# Constrained densification of ceramic tape

A porous tape lies flat in the $x,y$ plane, with $z$ along its thickness. Four premises hold throughout:

- The tape is isotropic and linearly viscous, with uniaxial viscosity $E>0$ and viscous Poisson ratio $n$, where $0\le n<1/2$.
- Without stress it shrinks at the same linear strain rate $\dot\varepsilon_f<0$ in every direction.
- At a fixed temperature, $E$, $n$ and $\dot\varepsilon_f$ depend on the relative density $D$ alone.
- Strain, stress and density are uniform, and shear stresses are zero.

Strain rates are true rates, $\dot\varepsilon=\dot L/L$ for a length $L$, so shrinkage is negative. Tensile stress is positive. The stress $\sigma$ is the mechanical stress on the tape; the drive of sintering is contained in $\dot\varepsilon_f$. The constitutive law is

$$\dot\varepsilon_x=\dot\varepsilon_f+\frac{\sigma_x-n(\sigma_y+\sigma_z)}{E},$$

and the laws for $y$ and $z$ follow by exchanging the indexes.

Cover each solution until you have answered the prediction before it.

## Problem 1: From strain rate to density

Express the densification rate $\dot D/D$ through the three strain rates. The mass of the tape and the density of its pore-free solid are constant.

**Predict:** if all three sides shrink at the same rate, how many times that rate is the densification rate?

**Solution.** A block with sides $a$, $b$ and $h$ has a relative density proportional to $1/(abh)$. The time derivative of $\ln D$ is therefore

$$\frac{\dot D}{D}=-\left(\frac{\dot a}{a}+\frac{\dot b}{b}+\frac{\dot h}{h}\right)=-(\dot\varepsilon_x+\dot\varepsilon_y+\dot\varepsilon_z).$$

For free sintering all three rates equal $\dot\varepsilon_f$, so

$$\left(\frac{\dot D}{D}\right)_{\text{free}}=-3\dot\varepsilon_f.$$

The answer is three times. This is the reference against which the constrained tape is measured.

## Problem 2: The stress that stops in-plane shrinkage

The tape is now held so that $\dot\varepsilon_x=\dot\varepsilon_y=0$. Nothing presses on its faces, and its weight is left out, so $\sigma_z=0$. Find the in-plane stress.

**Predict:** is the tape in tension or in compression?

**Solution.** The two in-plane directions are equivalent, so $\sigma_x=\sigma_y=\sigma$. The law for $x$ becomes

$$0=\dot\varepsilon_f+\frac{(1-n)\sigma}{E},$$

which gives

$$\sigma=-\frac{E\,\dot\varepsilon_f}{1-n}.$$

Since $\dot\varepsilon_f<0$, the stress is positive: the tape is in tension. The tension stretches the tape in its plane exactly as fast as sintering would shrink it.

## Problem 3: The thickness responds

Find the thickness strain rate of the held tape.

**Predict:** does the thickness shrink faster or slower than that of a free tape at the same density? Think of what in-plane tension does to the third direction.

**Solution.** With $\sigma_z=0$, the law for $z$ reads

$$\dot\varepsilon_z=\dot\varepsilon_f-\frac{2n\sigma}{E}.$$

Inserting the stress from Problem 2 gives

$$\dot\varepsilon_z=\dot\varepsilon_f\left(1+\frac{2n}{1-n}\right)=\frac{1+n}{1-n}\,\dot\varepsilon_f.$$

For $n>0$ the factor exceeds 1, so the thickness shrinks faster. For $n=0$ the tension has no lateral effect, and the thickness shrinks at the free linear rate.

## Problem 4: The volume responds

Compare the densification rate of the held tape with that of a free tape at the same density.

**Predict:** the thickness shrinks at least as fast as before, but two directions have stopped. Which effect wins?

**Solution.** The thickness term alone remains in the sum of Problem 1:

$$\left(\frac{\dot D}{D}\right)_{\text{held}}=-\frac{1+n}{1-n}\,\dot\varepsilon_f.$$

Dividing by the free rate $-3\dot\varepsilon_f$ gives the central result,

$$f(n)=\frac{(\dot D/D)_{\text{held}}}{(\dot D/D)_{\text{free}}}=\frac{1+n}{3(1-n)}.$$

Its derivative is

$$\frac{df}{dn}=\frac{2}{3(1-n)^2}>0.$$

Thus $f$ rises from $1/3$ at $n=0$ towards 1 as $n\to1/2$. It stays below 1 in the permitted range, so the loss of two shrinking directions wins.

A second route shows why the limit is 1. Adding the three constitutive laws gives

$$\dot\varepsilon_x+\dot\varepsilon_y+\dot\varepsilon_z=3\dot\varepsilon_f+\frac{2(1-2n)\sigma}{E}.$$

The first term is free densification. The second is the expansion caused by tension, and its factor $1-2n$ vanishes as $n\to1/2$. Tension then changes the shape of the tape but no longer its volume.

## Problem 5: From a rate to a time

The ratio $f$ compares two tapes at equal density. To obtain a firing time, it must be followed as the density changes. Take two assumed model laws at fixed temperature:

$$n=\frac D2,\qquad \dot D_{\text{free}}=k(1-D),$$

with constant $k>0$. Find the times needed to go from $D_1$ to $D_2$, where $0<D_1<D_2<1$.

**Predict:** will the ratio of held time to free time be a single value of $1/f$, or an average over the path?

**Solution.** The free time is

$$t_{\text{free}}=\int_{D_1}^{D_2}\frac{dD}{k(1-D)}=\frac1k\ln\frac{1-D_1}{1-D_2}.$$

For the held tape, inserting $n=D/2$ gives

$$f=\frac{2+D}{3(2-D)},\qquad \dot D_{\text{held}}=f\,k(1-D).$$

The time per unit of density splits into partial fractions:

$$\frac{1}{\dot D_{\text{held}}}=\frac{3(2-D)}{k(2+D)(1-D)}=\frac1k\left(\frac{1}{1-D}+\frac{4}{2+D}\right).$$

The first term integrates to the free time. The second is the delay:

$$t_{\text{held}}=t_{\text{free}}+\frac4k\ln\frac{2+D_2}{2+D_1}.$$

The time ratio is an average of $1/f$ over the path, weighted by the free time spent at each density.

## Problem 6: LTCC tape between release tapes

A glass-alumina LTCC (low-temperature co-fired ceramic) tape is held at 850 °C between unsintered alumina release tapes. Model the release tapes as bonded to the LTCC tape, rigid in the plane and free of any load along $z$. The region considered is laterally uniform, and the premises above apply.

The LTCC tape starts with relative density 0.65 and thickness 0.2 mm. The target density is 0.95. Use the model laws of Problem 5 with an assumed rate constant $k$ of 0.002 s⁻¹ and an assumed initial uniaxial viscosity of 10⁹ Pa s, both at the firing temperature. Find:

1. the initial rates and stress;
2. the time to the target density;
3. the final thickness.

**Predict:** must the held tape be thicker or thinner than a free tape at the target density?

**Solution, part 1.** At the start $n=D_1/2$, which is 0.325. The free linear strain rate follows from Problem 1:

$$\dot\varepsilon_f=-\frac{k(1-D_1)}{3D_1}.$$

Its magnitude is 3.59 × 10⁻⁴ s⁻¹. Problem 3 gives a thickness shrinkage rate of 7.05 × 10⁻⁴ s⁻¹, which is 1.96 times the free linear rate. Yet Problem 4 gives a densification rate that is 0.654 times the free one. The in-plane tension from Problem 2 is 5.32 × 10⁵ Pa.

**Solution, part 2.** The free tape reaches the target in 973 s. The delay is 214 s, so the held tape needs 1190 s, or 1.22 times the free time.

**Solution, part 3.** The area of the held tape is fixed, so conservation of mass keeps $Dh$ constant:

$$h_{\text{held}}=h_0\frac{D_1}{D_2}.$$

This gives 0.137 mm. A free tape shares its shrinkage equally among three directions, so

$$h_{\text{free}}=h_0\left(\frac{D_1}{D_2}\right)^{1/3},$$

which gives 0.176 mm. The held tape is thinner, because its thickness has supplied the entire volume change.

## Problem 7: Same density or same time?

Stop the clock when the free tape of Problem 6 reaches the target density. Find the density of the held tape and compare the two values of $\dot D$ at that moment.

**Predict:** is the held tape still the slower one?

**Solution.** The density $D_c$ of the held tape satisfies

$$\ln\frac{1-D_1}{1-D_c}+4\ln\frac{2+D_c}{2+D_1}=k\,t_{\text{free}}.$$

The root is $D_c$ = 0.926, below the target. The ratio of the rates at this common time is

$$\frac{\dot D_{\text{held}}}{\dot D_{\text{free}}}=\frac{2+D_c}{3(2-D_c)}\;\frac{1-D_c}{1-D_2}.$$

Its value is 1.35, so the held tape is densifying faster at this moment. The first factor, the constraint, is below 1. The second exceeds 1 because the held tape has more porosity left, and here it outweighs the first.

The vertical gap between the two curves first widens and then narrows: the held tape falls behind early, but later it densifies faster than the free tape at the same time. The curves show the relative density of both tapes against time, from $D_1$ = 0.65 with $k$ = 0.002 s⁻¹. The vertical line marks the common time of this problem, and the horizontal line marks the target density, which the held tape reaches later.

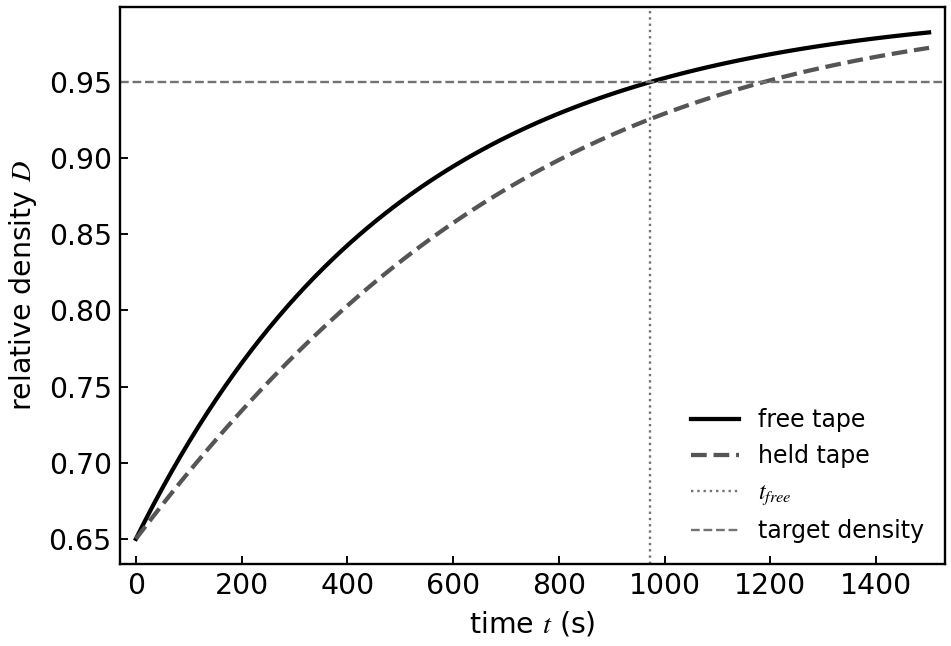

This does not contradict Problem 4. At equal density the held tape densifies at $(1+n)/[3(1-n)]$ times the free rate; at equal time the two densities differ, and that difference enters the ratio as well.